# Central-cone power of an EUV undulator

**Result.** A beam of current $I$ and Lorentz factor $\gamma$ passes a planar undulator with $N$ periods of length $\lambda_u$ and deflection parameter $K$. The fundamental line carries into the cone of half-angle $\theta_c=\sqrt{(1+K^2/2)/N}\,/\gamma$ the power

$$P=\frac{\pi e\gamma^2 I}{\varepsilon_0\lambda_u}\,\frac{K^2\,JJ^2}{(1+K^2/2)^2},\qquad JJ=J_0(x)-J_1(x),\qquad x=\frac{K^2/4}{1+K^2/2}.$$

At fixed $\gamma$, $I$, $K$ and $\lambda_u$ it does not depend on $N$. In each direction the line has the equivalent relative width $1/N$. $P$ counts the whole line in the cone; the share passed by a sharp filter of that width follows in Problem 5.

**Conventions and premises.** SI units are used; the electron has charge $-e$ and mass $m$. Spectra are counted over $\omega>0$. The beam has no angular or energy spread, the observer is in the far field, and the electrons enter at independent, uniformly distributed times, so that their powers add. Results are of leading order in $1/\gamma$ at fixed $K$ and $N$, and then of leading order in $1/N$. Further, $k_u=2\pi/\lambda_u$, $\xi=k_uz$, and

$$S(s)=\left(\frac{\sin\pi s}{\pi s}\right)^2,\qquad S(0)=1.$$

## Problem 1: Resonance and phase

The field is $B_y=-B_0\sin k_uz$, and $K=eB_0\lambda_u/(2\pi mc)$. Find the phase $\Phi=\omega(t-z/c)$ of the radiation seen on the axis.

**Solution.** Up to a constant,

$$\Phi=\frac{\omega}{\omega_1}\,(\xi+x\sin2\xi),\qquad \omega_1=\frac{2\gamma^2k_uc}{1+K^2/2}.$$

*Proof.* The force along $x$ is $ev_zB_y$, hence $d\beta_x/dz=eB_y/(\gamma mc)$. For an electron without mean transverse drift this gives $\beta_x=(K/\gamma)\cos\xi$. Since $\beta_x^2+\beta_z^2=1-1/\gamma^2$,

$$\frac1{\beta_z}-1=\frac{1+K^2\cos^2\xi}{2\gamma^2}$$

to leading order. With $d(t-z/c)/dz=(1/\beta_z-1)/c$ and $\cos^2\xi=(1+\cos2\xi)/2$,

$$\frac{d\Phi}{d\xi}=\frac{\omega}{2\gamma^2k_uc}\left(1+\frac{K^2}{2}+\frac{K^2}{2}\cos2\xi\right).$$

Integration gives the stated phase; the coefficient of $\sin2\xi$ inside the bracket is $(K^2/4)/(1+K^2/2)=x$. The wavelength on the axis is therefore

$$\lambda_1=\frac{2\pi c}{\omega_1}=\frac{\lambda_u}{2\gamma^2}\left(1+\frac{K^2}{2}\right).$$

## Problem 2: Amplitude of one period

Evaluate $a_1=\int\cos\xi\,e^{i(\xi+x\sin2\xi)}\,d\xi$ over one period $2\pi$.

**Solution.** $a_1=\pi\,[J_0(x)-J_1(x)]=\pi\,JJ$.

*Proof.* Insert the Jacobi–Anger series $e^{ix\sin2\xi}=\sum_n J_n(x)e^{in(2\xi)}$ and write $\cos\xi\,e^{i\xi}=(1+e^{2i\xi})/2$. Over a full period the terms $n=0$ and $n=-1$ survive. They give $2\pi\,[J_0(x)+J_{-1}(x)]/2$, and $J_{-1}=-J_1$. The minus sign in $JJ$ thus comes from the longitudinal oscillation at twice the undulator frequency.

## Problem 3: Spectrum on the axis

Find the energy $W$ that one electron radiates per unit frequency and solid angle on the axis, near $\omega=\omega_1(1+s/N)$ with $s$ fixed.

**Solution.**

$$\frac{d^2W}{d\omega\,d\Omega}=\frac{e^2\gamma^2N^2}{4\pi\varepsilon_0c}\,\frac{K^2JJ^2}{(1+K^2/2)^2}\,S(s).$$

*Proof.* The Liénard–Wiechert fields give, for observation direction $\mathbf n$,

$$\frac{d^2W}{d\omega\,d\Omega}=\frac{e^2\omega^2}{4\pi\varepsilon_0c\,(2\pi)^2}\left|\int\mathbf n\times(\mathbf n\times\boldsymbol\beta)\,e^{i\omega(t-\mathbf n\cdot\mathbf r/c)}dt\right|^2.$$

Let the device extend from $\xi=-\pi/2$ to $\xi=2\pi N-\pi/2$. There $\beta_x=0$, so the end terms vanish on the axis. With $dt=d\xi/(k_uc)$ to leading order, the integral has the modulus

$$\frac{K}{\gamma k_uc}\left|\int\cos\xi\,e^{i\Phi}d\xi\right|.$$

Each further period multiplies the one-period integral by $e^{2\pi i\omega/\omega_1}$. The squared modulus of the sum of these $N$ factors is

$$\frac{\sin^2(\pi N\omega/\omega_1)}{\sin^2(\pi\omega/\omega_1)}=\frac{\sin^2\pi s}{\sin^2(\pi s/N)}\longrightarrow N^2S(s).$$

The one-period integral is continuous in $\omega$ and tends to a number of modulus $\pi|JJ|$. Substituting $\omega_1/(k_uc)=2\gamma^2/(1+K^2/2)$ gives the result.

## Problem 4: Power in the cone

Integrate the fundamental line over frequency and over the cone $\theta\le\theta_c$.

**Solution.** The integral is the power $P$ stated at the head. Its distribution is

$$dP=P\,S(s+u)\,ds\,du,\qquad u=\theta^2/\theta_c^2\in[0,1],\qquad s=N(\omega-\omega_1)/\omega_1.$$

*Proof.* At a small angle $\theta$ the path term $-\mathbf n\cdot\mathbf r/c$ adds $z\theta^2/(2c)$ to the delay, besides a term periodic in $\xi$. The resonance moves to

$$\omega_1(\theta)=\frac{2\gamma^2k_uc}{1+K^2/2+\gamma^2\theta^2}=\frac{\omega_1}{1+u/N}.$$

Therefore $\omega/\omega_1(\theta)=1+(s+u)/N$ to first order in $1/N$, and $S(s)$ becomes $S(s+u)$.

The one-period amplitude is a continuous function of $\gamma\theta$. Inside the cone $\gamma\theta\le\sqrt{(1+K^2/2)/N}$, which tends to zero, so the amplitude tends to its value on the axis. The end terms off the axis do not grow with $N$, while the sum over periods does; they drop out at leading order.

Electrons arrive at the rate $I/e$. With $d\omega=\omega_1ds/N$ and, after integration over azimuth, $d\Omega=\pi\theta_c^2du$, the factor in front of $S(s+u)\,ds\,du$ is

$$\frac Ie\cdot\frac{e^2\gamma^2N^2}{4\pi\varepsilon_0c}\frac{K^2JJ^2}{(1+K^2/2)^2}\cdot\frac{4\pi c\gamma^2}{N\lambda_u(1+K^2/2)}\cdot\frac{\pi(1+K^2/2)}{\gamma^2N}=P.$$

The complete line is the integral of its limiting profile over all $s$. Since $\int_{-\infty}^{\infty}S(s)\,ds=1$, each direction has the equivalent width $\omega_1/N$, and the total is $P$. The peak density grows as $N^2$, while line width and solid angle each fall as $1/N$; this cancels $N$.

## Problem 5: Power behind a filter

Find the power in the cone (a) between $\omega_1(1-1/N)$ and $\omega_1$, and (b) in a narrow relative band $b$ centred at $\omega_1$, to leading order in $Nb$.

**Solution.** With the sine and cosine integrals $\mathrm{Si}$, $\mathrm{Ci}$ and Euler's constant $\gamma_E$,

$$P_a=\eta P,\qquad \eta=\frac{2}{\pi}\,\mathrm{Si}(2\pi)-\frac{\gamma_E+\ln2\pi-\mathrm{Ci}(2\pi)}{\pi^2},\qquad P_b=\frac{\mathrm{Si}(2\pi)}{\pi}\,NbP.$$

Numerically, $\eta=$ 0.656 and $\mathrm{Si}(2\pi)/\pi=$ 0.451.

*Proof.* In (a), $s$ runs from $-1$ to $0$ and $u$ from $0$ to $1$. The sum $w=s+u$ occurs with weight $1-|w|$, hence

$$\eta=2\int_0^1(1-w)S(w)\,dw.$$

Integration by parts gives $\int_0^1S\,dw=\mathrm{Si}(2\pi)/\pi$. With $\sin^2\pi w=(1-\cos2\pi w)/2$,

$$\int_0^1wS\,dw=\frac{\gamma_E+\ln2\pi-\mathrm{Ci}(2\pi)}{2\pi^2}.$$

In (b) the band has the width $Nb$ in $s$, and the density at $s=0$ is $P\int_0^1S(u)\,du$. A fixed narrow band thus gains power in proportion to $N$, although $P$ itself does not.

Integrating $S(s+u)$ over the cone, $0\le u\le1$, turns the axial line into a broader one shifted to lower frequency; both are plotted against $s$ at leading order in $1/N$, each with unit area over all $s$. The cone's density peaks at $s=-1/2$, midway between the marked limits of filter (a), with the value 0.774. At $\omega_1$, where the narrow band of (b) is centred, it has already fallen to 0.451.

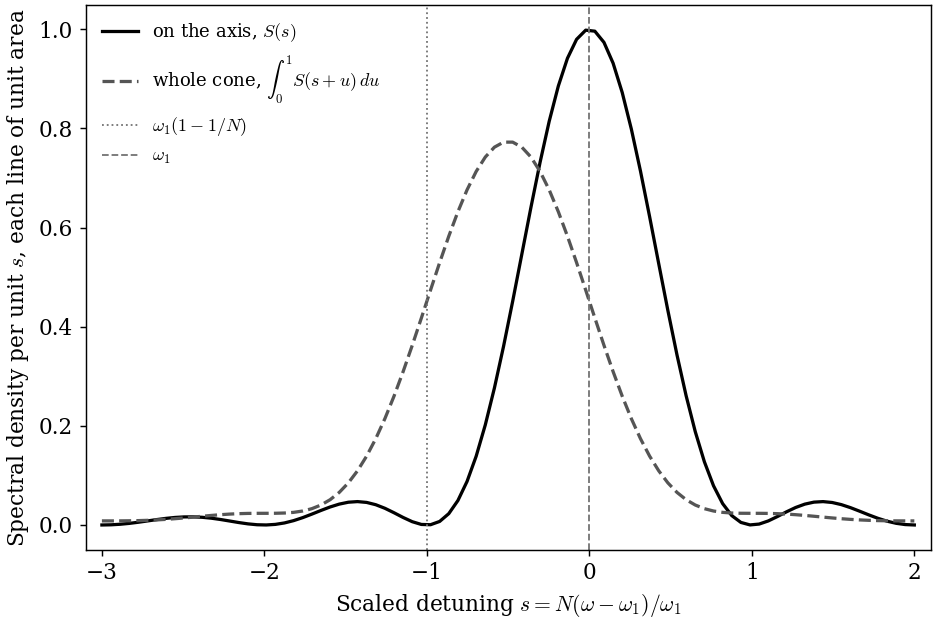

## Problem 6: A beam of 6.7 nm for La/B multilayer tests

A La/B multilayer sample is to be tested at 6.7 nm. The model source has the assumed values $\gamma=$ 2400, $\lambda_u=$ 40 mm, $N=$ 50 and $I=$ 0.3 A. A monochromator of assumed relative band $b=$ 0.001, centred at $\omega_1$, and assumed lossless optics lead the cone to the sample. Find $K$, the cone, its power and the photon rate at the sample.

**Solution.** The cone carries $P=$ 0.920 W, and the sample receives 0.0208 W, or 7.00 × 10¹⁴ photons per second.

*Proof.* Setting $\lambda_1$ equal to the test wavelength $\lambda$ gives

$$K=\sqrt{2\left(\frac{2\gamma^2\lambda}{\lambda_u}-1\right)}.$$

The steps then follow from the preceding problems:

| Quantity | Value |
|---|---|
| Deflection parameter $K$ | 1.36 |
| Peak field $B_0=2\pi mcK/(e\lambda_u)$ | 0.365 T |
| Bessel argument $x$ | 0.241 |
| Coupling factor $JJ$ | 0.866 |
| Cone half-angle $\theta_c$ | 81.9 µrad |
| Line power in the cone, $P$ | 0.920 W |
| Power between $\omega_1(1-1/N)$ and $\omega_1$, $\eta P$ | 0.603 W |
| Power in the monochromator band, $P_b$ | 0.0208 W |

Each photon has the energy $hc/\lambda$, so the rate is $P_b\lambda/(hc)$. A sample of reflectance $R$ that transmits and scatters nothing absorbs $(1-R)P_b$; hence $P_b$ bounds the heat that this beam deposits in the multilayer. These values belong to the model source and to the leading order in $1/N$.